# Depth profile of a surface-active resin: keep the inventory fixed

A resist film of thickness $h$ contains a weakly fluorinated resin with mean volume fraction $\bar\phi$. Depth $z$ runs from the top surface, $z=0$, to the substrate, $z=h$. The local volume fraction is $\bar\phi+u(z)$, and the model free energy per area is

$$F[u]=\int_0^h\left[\frac A2u^2+\frac\kappa2u'^2\right]dz-g\,u(0),\qquad A,\kappa,g>0.$$

The positive $g$ favours the resin at the top surface. The substrate is neutral, so it adds no term. The film neither gains nor loses resin, and its thickness is fixed:

$$\int_0^h u\,dz=0.$$

The task is to find the equilibrium profile $u(z)$.

## Wrong attempt

> **This derivation is wrong, and so is its answer.**
>
> Vary $u$ and integrate the gradient term by parts:
>
> $$\delta F=\int_0^h(Au-\kappa u'')\,\delta u\,dz+\kappa u'(h)\,\delta u(h)-[\kappa u'(0)+g]\,\delta u(0).$$
>
> Set each coefficient to zero:
>
> $$Au-\kappa u''=0,\qquad u'(0)=-\frac g\kappa,\qquad u'(h)=0.$$
>
> With $\xi=(\kappa/A)^{1/2}$, the solution is
>
> $$u_{\rm wrong}(z)=\frac{g\xi}{\kappa}\,\frac{\cosh[(h-z)/\xi]}{\sinh(h/\xi)}.$$

## The symptom

This profile is positive at every depth, so its integral cannot vanish. In fact

$$\int_0^h u_{\rm wrong}\,dz=\frac{g\xi^2}{\kappa}=\frac gA.$$

The surface has been enriched without taking resin from anywhere. The created amount, expressed as a thickness of pure resin, is $g/A$.

## The faulty line

The faulty line is $Au-\kappa u''=0$. It follows if $\delta u$ is arbitrary, but here the allowed variations satisfy $\int_0^h\delta u\,dz=0$. Such variations force $Au-\kappa u''$ to be a constant, which need not be zero. Dropping that constant drops the uniform depletion that pays for the surface excess.

## Mended derivation

Make $F-\lambda\int_0^h u\,dz$ stationary. The boundary conditions stay the same, and the bulk equation becomes

$$Au-\kappa u''=\lambda.$$

Integrate it over the film. The first term vanishes by conservation, and the second gives $-\kappa[u'(h)-u'(0)]=-g$. Hence

$$\lambda=-\frac gh.$$

A particular solution is the uniform shift $\lambda/A=-g/(Ah)=-g\xi^2/(\kappa h)$. Adding the homogeneous solution that meets both boundary conditions gives

$$\boxed{u(z)=\frac{g\xi}{\kappa}\left[\frac{\cosh[(h-z)/\xi]}{\sinh(h/\xi)}-\frac{\xi}{h}\right]}$$

Its integral is $g/A-g/A=0$. It is also the unique minimum: for any nonzero allowed change $\eta$ with $\int_0^h\eta\,dz=0$, the linear terms cancel and

$$F[u+\eta]-F[u]=\int_0^h\left[\frac A2\eta^2+\frac\kappa2\eta'^2\right]dz>0.$$

**A second route.** Write $u=\sum_{n\ge1}a_n\cos(q_nz)$ with $q_n=n\pi/h$. Each of these modes has zero integral, so conservation is built in. The free energy separates:

$$F=\sum_{n\ge1}\left[\frac h4(A+\kappa q_n^2)a_n^2-g\,a_n\right],\qquad a_n=\frac{2g}{h(A+\kappa q_n^2)}.$$

The wrong attempt also admits the uniform mode $n=0$. Its energy is $Aha_0^2/2-ga_0$, with minimum at $a_0=g/(Ah)$. That forbidden mode is the whole error.

## Size of the error

Take a model immersion resist with $h$ = 100 nm. The assumed parameters are $\bar\phi$ = 0.2, $A$ = 10⁶ J/m³, $\kappa$ = 4 × 10⁻¹⁰ J/m and $g$ = 0.002 J/m². They give $\xi$ = 20 nm. The results below belong to this model.

| Quantity | Wrong | Mended |
|---|---:|---:|
| $u(0)$, top surface | 0.100 | 0.0800 |
| $u(h)$, substrate | 0.00135 | −0.0187 |
| $\int_0^h u\,dz$ | 2 nm | 0 |

The wrong profile is too high by $g/(Ah)$ = 0.0200 at every depth. This overstates the surface excess $u(0)$ by 25.0 % of its correct value. The created resin amounts to 10 % of the film's inventory.

At the substrate even the sign is wrong. The mended $u(h)$ is negative because $\sinh(h/\xi)>h/\xi$. The profile changes from enriched to depleted at

$$z_0=h-\xi\,\operatorname{arcosh}\left[\frac\xi h\sinh\frac h\xi\right],$$

which is 32.2 nm below the top surface here. The wrong profile has no such crossing.

Which depths of the film give up the resin that enriches its surface? The plot shows both profiles $u(z)$ for $h$ = 100 nm, $A$ = 10⁶ J/m³, $\kappa$ = 4 × 10⁻¹⁰ J/m and $g$ = 0.002 J/m². The mended curve is negative everywhere below $z_0$, so the resin comes from there, while the wrong curve stays positive down to the substrate.

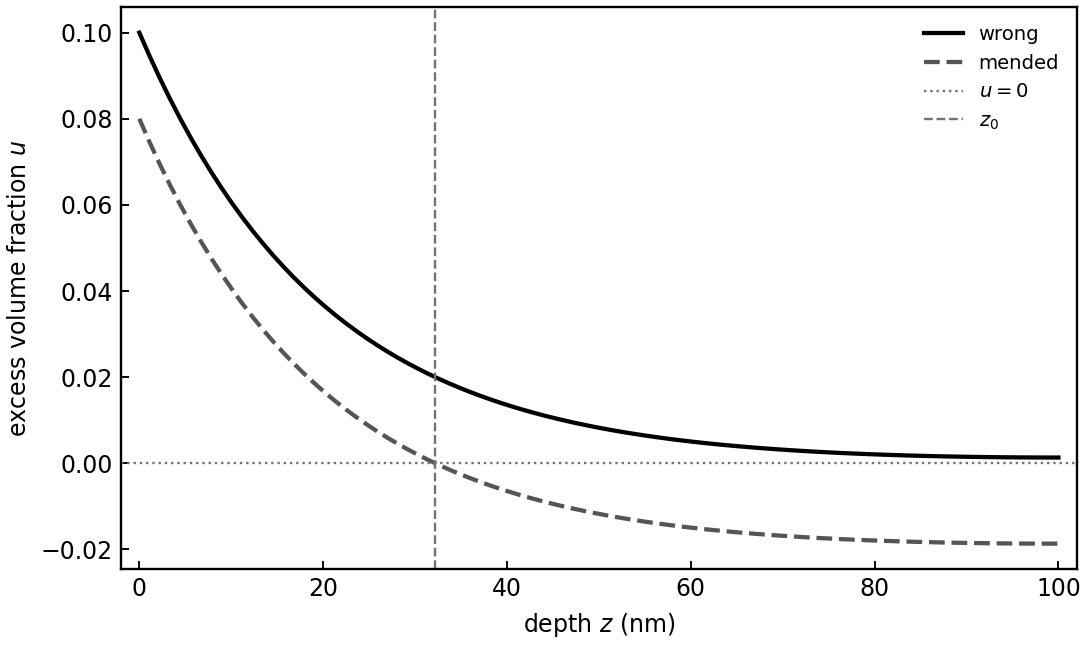

A thicker film does not cure the slip. At fixed $A$ and $g$, the local error $g/(Ah)$ falls as $1/h$, but the created amount $g/A$ stays the same. Integrate $u$ over the full depth before using a profile: a conserved component must return zero.